A wrong attempt

Student: The following attempt is wrong, since it ends by claiming that the Dyson series of a driven spin diverges before the spin has turned over. I want to know which line fails, because each of them looks sound to me.

Lecturer: Fix the premises first.

Student: The Hamiltonian is H₀ + V(t), with H₀ self-adjoint and independent of time. The perturbation V(t) is Hermitian, bounded and piecewise continuous in norm on a finite interval from 0 to t. The norm ‖A‖ is the least upper bound of the length of Aψ over unit vectors ψ, so ‖AB‖ ≤ ‖A‖‖B‖. Integrals and derivatives of operators are understood as applied to a state vector.

In the interaction picture the perturbation is Ṽ(t) = exp(iH₀t/ħ) V(t) exp(−iH₀t/ħ). It has the same norm as V(t), because the exponentials are unitary. The evolution operator obeys iħ dU/dt = ṼU and starts from the identity I, so

U(t) = I − (i/ħ) ∫₀ᵗ Ṽ(s) U(s) ds.   (1)

Substituting (1) into itself repeatedly generates the Dyson series U₀ + U₁ + U₂ + …, with U₀ = I and

Uₙ = (−i/ħ)ⁿ ∫_simplex Ṽ(t₁)…Ṽ(tₙ) dt₁…dtₙ,   (2)

where the simplex is the region t ≥ t₁ ≥ … ≥ tₙ ≥ 0. I measure the strength of the perturbation by the pure number

x(t) = (1/ħ) ∫₀ᵗ ‖V(s)‖ ds.   (3)

Lecturer: So far I agree. Mark what you build on this as wrong, and give your terms a letter of their own.

Student: I introduce the symbol T, which arranges a product with later times to the left. Since T looks after the order, I let every time run from 0 to t. The region becomes a cube, and I call the resulting term Wₙ:

Uₙ = Wₙ = (−i/ħ)ⁿ ∫_cube T[Ṽ(t₁)…Ṽ(tₙ)] dt₁…dtₙ.   (4, wrong)

The norm of the integrand is at most the product of the n norms, whose integral over the cube factorises. Hence ‖Wₙ‖ ≤ xⁿ. The geometric series then gives convergence for x < 1, with the truncation error

‖U − (W₀ + … + W_N)‖ ≤ x^(N+1)/(1 − x).   (5, wrong)

For an example I take a spin 1/2 in a resonant rotating field. With Pauli matrices σ₁, σ₂, σ₃ and a constant Ω > 0,

H₀ = (ħω₀/2) σ₃,   V(t) = (ħΩ/2)(σ₁ cos ω₀t + σ₂ sin ω₀t).

The interaction picture undoes the rotation and leaves Ṽ = (ħΩ/2)σ₁. Therefore x = Ωt/2 and Wₙ = (−ixσ₁)ⁿ. Using σ₁² = I, I sum the even and odd terms separately for x < 1:

U = W = (1 − x² + …) I − i(x − x³ + …) σ₁ = (I − ixσ₁)/(1 + x²).   (6, wrong)

For x ≥ 1 the terms have norm xⁿ and do not tend to zero, so my series diverges once Ωt reaches 2.

The symptom

Lecturer: Start the spin in the up state of σ₃. The two pictures differ by phases in the up and down amplitudes, so the probabilities can be read from (6). What do they add up to?

Student: The spin stays up with probability 1/(1 + x²)² and flips with probability x²/(1 + x²)². The sum is 1/(1 + x²).

Lecturer: That is less than 1 for every x > 0, and the spin has no third state. The equation of motion forbids such a loss. For Hermitian V,

d(U†U)/dt = (i/ħ) U†(Ṽ† − Ṽ)U = 0,   so U†U = I and ‖U‖ = 1.   (7)

Student: But a perturbative approximation need not conserve probability. The first-order operator I − ixσ₁ gives a total of 1 + x², and you accept that one.

Lecturer: There the excess is of second order, and the second-order term has been dropped. You have summed every order, so nothing is left to repair the loss. Collecting the second-order terms of U†U = I gives

U₂ + U₂† + U₁†U₁ = 0.

Your terms give (−x² − x² + x²)I = −x²I instead. The fault is already present at n = 2.

Student: The divergence could still be real. A power series can have a finite radius of convergence.

Lecturer: Then solve the spin problem directly. The equation of motion is i dU/dx = σ₁U, and differentiation confirms the Rabi solution

U = I cos x − iσ₁ sin x.   (8)

The flip probability is sin²x, and it reaches 1 at x = π/2, that is, at Ωt = π. The cosine and sine series converge for every x. Your divergence at x = 1 has no counterpart in (8).

The faulty line

Student: Then it must be (4). But T is there to put the operators in the order that (2) demands. Why is that not enough?

Lecturer: T reorders the factors, but it does not shrink the region. At n = 2 the square consists of two triangles. Where t₁ > t₂ the integrand is Ṽ(t₁)Ṽ(t₂), and where t₂ > t₁ it is Ṽ(t₂)Ṽ(t₁). Exchange the names of the two variables in the second triangle, and its integral becomes that of the first. You have counted the same contribution twice.

For general n the cube splits into n! regions, one for each ordering of the times, and their common boundaries have zero volume. Renaming the variables turns the integral over each region into the one in (2). The correct line is

Uₙ = (1/n!) (−i/ħ)ⁿ ∫_cube T[Ṽ(t₁)…Ṽ(tₙ)] dt₁…dtₙ.   (9)

So Wₙ = n! Uₙ. The two agree at n = 0 and n = 1, which is why a first-order check cannot expose the slip.

Student: In my example Ṽ commutes with itself at all times. If it did not, I would expect the regions to give different results.

Lecturer: Renaming a variable commutes no operators. Try Ṽ = (ħΩ/2)σ₁ during the first half of the interval and (ħΩ/2)σ₂ during the second, and put a = x/2. Then U = exp(−iaσ₂) exp(−iaσ₁), whose second-order term is −a²(I + σ₂σ₁).

Now divide the square into four quarters. The two diagonal quarters each contribute −a²I. The other two each contribute −a²σ₂σ₁, since T puts the later operator σ₂ on the left in both. The total is twice the second-order term, as (9) says.

The mended derivation

Student: Then let me bound (2) directly, without the cube. Put g(s) = ‖V(s)‖/ħ, so that g = dx/ds. The norm of Uₙ is at most Jₙ, the integral of g(t₁)…g(tₙ) over the simplex. Doing the t₁ integral last gives

Jₙ(t) = ∫₀ᵗ g(s) Jₙ₋₁(s) ds,   J₀ = 1.

If Jₙ₋₁ = xⁿ⁻¹/(n − 1)!, the integrand is the derivative of xⁿ/n!, and x(0) = 0. By induction,

‖Uₙ‖ ≤ Jₙ = xⁿ/n!.   (10)

Lecturer: These bounds add up to eˣ, which is finite for every finite t. The series therefore converges absolutely in norm, however large x is. Since x(s) ≤ x(t) for s ≤ t, the Weierstrass test makes the convergence uniform on the interval. We may then integrate term by term, and the sum satisfies (1).

Student: For the truncation error I would add the bounds on the omitted terms. That gives x^(N+1)/(N+1)! plus a positive tail, so the first omitted bound alone cannot be enough.

Lecturer: Adding norms discards the cancellation between the terms. Keep it by stopping the substitution in (1) after finitely many steps. The remainder R_N = U − (U₀ + … + U_N) is then a single integral over the simplex of m = N + 1 times:

R_N = (−i/ħ)ᵐ ∫_simplex Ṽ(t₁)…Ṽ(tₘ) U(tₘ) dt₁…dtₘ.   (11)

The full evolution operator stands at the right, and by (7) its norm is 1. What remains is the integral Jₘ, so

‖R_N‖ ≤ b_N,   where b_N = x^(N+1)/(N+1)!.   (12)

Student: Then (12) uses a premise that (10) does not.

Lecturer: Yes, it uses the Hermiticity of V, through (7). Drop that premise and take Ṽ = iħγI with a constant γ > 0. Then x = γt and U = eˣI. Every term attains its bound (10), nothing cancels, and the remainder is your whole tail, which exceeds b_N.

For Hermitian V, (12) also controls probabilities. An amplitude between unit vectors has modulus at most 1, and truncation changes it by at most b_N. Its squared modulus therefore changes by at most b_N(2 + b_N).

Student: For the spin, (9) gives Uₙ = (−ixσ₁)ⁿ/n!, and the sum is

U = (1 − x²/2! + x⁴/4! − …) I − i(x − x³/3! + x⁵/5! − …) σ₁.

These are the cosine and sine series of (8). But might (12) be far too generous?

Lecturer: For this spin the first omitted term has norm b_N. The remainder R_N is that term plus R_(N+1), whose norm is at most b_N x/(N + 2). The triangle inequality gives

1 − x/(N + 2) ≤ ‖R_N‖/b_N ≤ 1.   (13)

The ratio tends to 1 as N grows at fixed x. No constant factor smaller than 1 can therefore be placed in front of the bound (12).

The size of the error

Student: For a short pulse my mistake should hardly show. Expanding (6) and (8) gives W − U = −(x²/2)I + O(x³). My flip probability is x² − 2x⁴ + … and the correct one is x² − x⁴/3 + …, so mine is too low by 5x⁴/3 at leading order.

Lecturer: Now take finite pulses in a model spin with an assumed Rabi frequency Ω/2π = 1 MHz. Each operator difference we need has the form pI − iqσ₁ with real p and q. Multiplying it by its adjoint gives (p² + q²)I, so its norm is √(p² + q²).

A pulse of 250 ns has Ωt = π/2 and x = 0.785, inside your range of convergence. The correct flip probability is 0.500. Yours is 0.236, too low by 52.8 percent, and your two probabilities add up to 0.618. The operator error is ‖W − U‖ = 0.238.

Student: Still, xⁿ is at least xⁿ/n!, so my estimate was merely cautious. Does (5) not survive as a weaker bound?

Lecturer: It would if you had kept the correct terms and loosened their bounds. You changed the terms themselves, so your partial sums approach W instead of U. For this pulse at N = 20, (5) promises an error of at most 0.0292, while your partial sum lies at a distance 0.241 from U.

A pulse of 500 ns has Ωt = π and x = 1.57, and it turns the spin over. The table gives the norm of the difference from (8) after order N, for the correct series and for yours.

N | correct series | bound b_N | wrong series
1 | 1.15 | 1.23 | 1.15
2 | 0.617 | 0.646 | 1.57
4 | 0.0778 | 0.0797 | 5.68
6 | 0.00461 | 0.00468 | 12.1
8 | 1.59 × 10⁻⁴ | 1.60 × 10⁻⁴ | 31.8
10 | 3.57 × 10⁻⁶ | 3.60 × 10⁻⁶ | 76.6

Student: The two series agree at first order. After that my error grows from row to row, while the correct error falls and stays within the limits (13). And (12) lets me choose the order without knowing the solution.

Lecturer: Yes. For a tolerance of 1 × 10⁻⁶ in norm at this x, the bound first falls below the tolerance at N = 11, where it equals 4.71 × 10⁻⁷. That order suffices for every Hermitian perturbation that meets our premises and has the same x, whatever its time dependence.

The pulse length t varies in the plot, which shows the norm of the difference from (8) after orders N = 4 and N = 8 for our spin with Ω/2π = 1 MHz. The correct errors lie so close below their bounds b_N that the curves almost coincide, and the higher order is better at every pulse length shown. Your series gains little or nothing from the extra terms, and beyond x = 1, at t = 318 ns, they make its error larger.

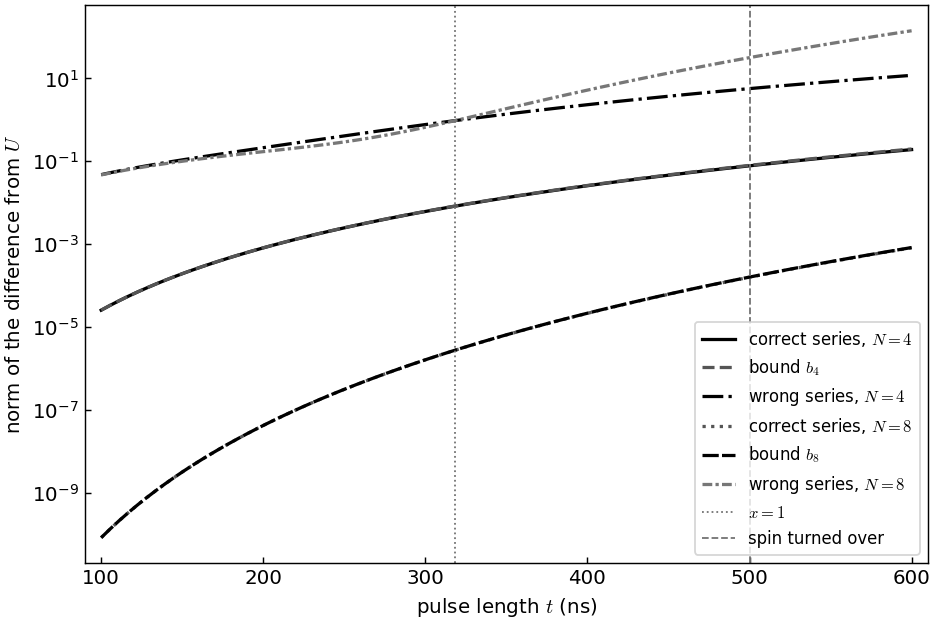

